CO READSORPTION DURING THERMAL DESORPTION FROM A METAL CONTACT FILM

PROBLEM

CO covers part of a metal contact film in a pumped chamber. The film is heated at a constant rate, and the gas density gives the desorption rate. Three samples carry the same film: a small coupon, a larger piece and a full wafer. One face of each adsorbs.

Given
• Adsorbing areas: A₁ = 1 cm², A₂ = 50 cm², and A₃ = πd²/4 with wafer diameter d = 300 mm
• Pumping speed for CO: Sp = 0.2 m³/s
• Gas temperature Tg = 300 K, molecular mass m = 28 amu
• Start temperature T₀ = 300 K, heating rate β = 2 K/s
• Initial coverage θ₀ = 0.5, as a fraction of the adsorption sites

Model parameters, all assumed
• Desorption energy E = 1.4 eV
• Prefactor ν = 10¹³ s⁻¹
• Sticking probability on the empty film s₀ = 0.8

Find
(a) the net desorption rate with readsorption;
(b) the peak temperature Tp for each sample;
(c) the limit of strong readsorption;
(d) the energy that the wafer peak would give if readsorption were ignored.

Premises
• Desorption is first order, with k = ν exp(−E/(kB T)). E and ν do not depend on θ.
• Sticking is s₀(1 − θ), independent of T.
• The gas is uniform and Maxwellian at Tg. Walls neither adsorb nor emit, and there is no leak.
• Gas accumulation is set to zero: the density n follows the surface at once (quasi-steady pressure).
• The film has one temperature and one coverage over its whole area.

SOLUTION

(a) Net rate

Let Ns be the number of sites per area and v = √(8 kB Tg/(π m)) the mean speed. The flux onto the film is n v/4. The two balances are

surface:  Ns dθ/dt = −Ns k θ + s₀(1 − θ) n v/4
gas:  0 = A Ns k θ − A s₀(1 − θ) n v/4 − Sp n

The gas balance gives

n = A Ns k θ / {Sp [1 + g(1 − θ)]},  g = s₀ A v/(4 Sp).

Adding A times the surface balance to the gas balance gives A Ns dθ/dt = −Sp n. Hence

r = −dθ/dt = k θ/[1 + g(1 − θ)].

Ns has cancelled. Units of g: m² · (m/s)/(m³/s) = 1. Area and pumping speed enter through A/Sp.

(b) Peak temperature

Write D = 1 + g(1 − θ) and f(θ) = θ/D, so r = k f. Differentiation gives

f′ = (1 + g)/D².

With T = T₀ + βt, dθ/dT = −k f/β. Therefore

d ln r/dT = E/(kB T²) − k f′/β.

Setting this to zero gives the peak condition

E β/(kB Tp²) = k(Tp) (1 + g)/[1 + g(1 − θp)]².  (1)

Is there more than one peak? Put ε = E/(kB T²). At a stationary point k f′/β = ε, and the second derivative of ln r is

−2ε/T − ε²[1 − f f″/f′²],  with f f″/f′² = 2gθ/(1 + g).

Since θ ≤ θ₀ = 1/2, the bracket is positive. Every stationary point is a maximum. Two maxima would need a minimum between them, so a root of (1) is the single peak.

The coverage follows by separating variables:

(1 + g) ln(θ₀/θ) − g(θ₀ − θ) = K(T),  K(T) = (1/β) ∫ k dT′ from T₀ to T.  (2)

The integral has a closed form:

K(T) = (ν/β)[J(T) − J(T₀)],
J(T) = T exp(−E/(kB T)) + (E/kB) Ei(−E/(kB T)).

Here Ei(−x) = −∫ e^(−s)/s ds from x to ∞, for x > 0. J is in K and ν/β in K⁻¹, so K(T) is a pure number.

For g > 0, put a = g/(1 + g). Equation (2) becomes

θ e^(−aθ) = θ₀ e^(−aθ₀) exp[−K/(1 + g)],

θ(T) = −(1/a) W(−a θ₀ exp[−aθ₀ − K(T)/(1 + g)]).  (3)

W is the Lambert function, defined by W e^W = z. The principal branch applies because aθ < 1.

Numbers: v = 476 m/s and A₃ = 707 cm². Inserting (3) into (1) and solving for Tp gives:

Sample | A (cm²) | g | θp | Tp (K)
Coupon | 1 | 0.0476 | 0.195 | 508.1
Piece | 50 | 2.38 | 0.203 | 521.6
Wafer | 707 | 33.7 | 0.207 | 558.4

Check of (1) for the wafer:
• k(Tp) = 2.31 s⁻¹
• D = 1 + g(1 − θp) = 27.7
• left side: E β/(kB Tp²) = 0.104 s⁻¹
• right side: k(1 + g)/D² = 0.104 s⁻¹

Tp rises from coupon to piece to wafer. The shift from coupon to wafer is 50.3 K, with the same E and ν throughout. To give the wafer the g of the coupon, Sp would have to grow by the factor A₃/A₁, to 141 m³/s.

(c) Strong readsorption

For g(1 − θ) → ∞,

r → (k/g) θ/(1 − θ) = [4 Sp/(A v)] (k/s₀) θ/(1 − θ).

The rate constants now enter through the ratio k/s₀. The gas density tends to

n_b = 4 Ns k θ/[s₀ v (1 − θ)].

This is the density at which adsorption and desorption balance. The pump removes gas at the rate Sp n_b, so the signal follows n_b. If gas and film shared one temperature and k and s₀ obeyed detailed balance, n_b would be the equilibrium density. Here Tg is fixed while T rises, so n_b is a steady kinetic balance.

At finite g,

n/n_b = g(1 − θ)/[1 + g(1 − θ)].

The same ratio is the fraction of the desorption flux that readsorbs. At the wafer peak it is 0.964; at the coupon peak it is 0.0369.

In the limit, f′ → 1/[g(1 − θ)²], and the peak equations become

E β/(kB Tp²) = (k/g)/(1 − θp)²,
ln(θ₀/θp) − (θ₀ − θp) = K(Tp)/g.

A/Sp thus acts by replacing ν with ν/g. With the wafer's g these equations give Tp = 557.6 K, against 558.4 K from the full equations.

Adsorbing area A is varied in the plot of Tp, with Sp = 0.2 m³/s, Tg = T₀ = 300 K, β = 2 K/s, θ₀ = 0.5, E = 1.4 eV, ν = 10¹³ s⁻¹ and s₀ = 0.8 held fixed. For small A the full result stays at the peak temperature without readsorption, and for large A it joins the strong-readsorption limit. The change from one to the other lies around g = 1, which is reached at A = 21 cm².

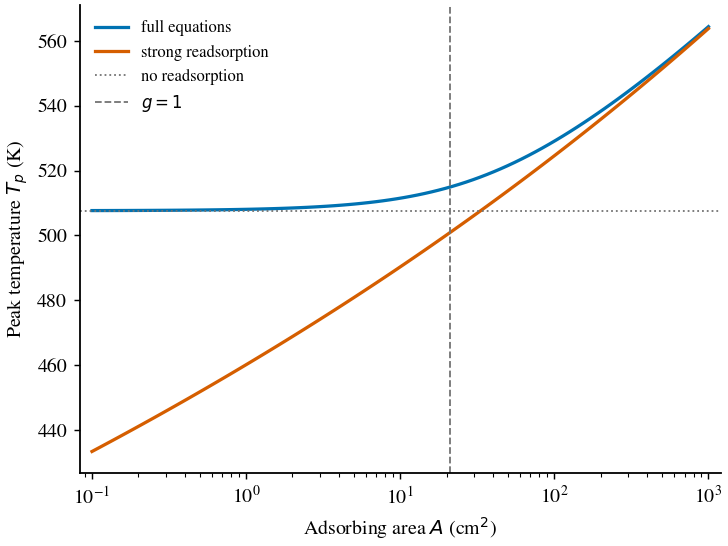

At fixed θ and fixed Tg, g does not depend on T. Then ln r has slope −E/kB against 1/T for every g. Readsorption shifts the peak without changing this slope.

(d) Energy from the wafer peak if readsorption is ignored

Set g = 0 in (1) and call the energy so obtained E*. With x = E*/(kB Tp),

x e^x = ν Tp/β,  so  E* = kB Tp W(ν Tp/β).

Units: s⁻¹ · K/(K/s) = 1, so the argument is a pure number.

• Wafer: E* = 1.544 eV
• Coupon: E* = 1.401 eV
• Energy put into the model: E = 1.4 eV

The wafer peak read with g = 0 overstates E by 144 meV. For the coupon the error is 1.22 meV.

RESULT

r = k θ/[1 + g(1 − θ)],  g = s₀ A v/(4 Sp).

For this model film, Tp is 508.1 K on the coupon and 558.4 K on the wafer. The difference comes from A/Sp.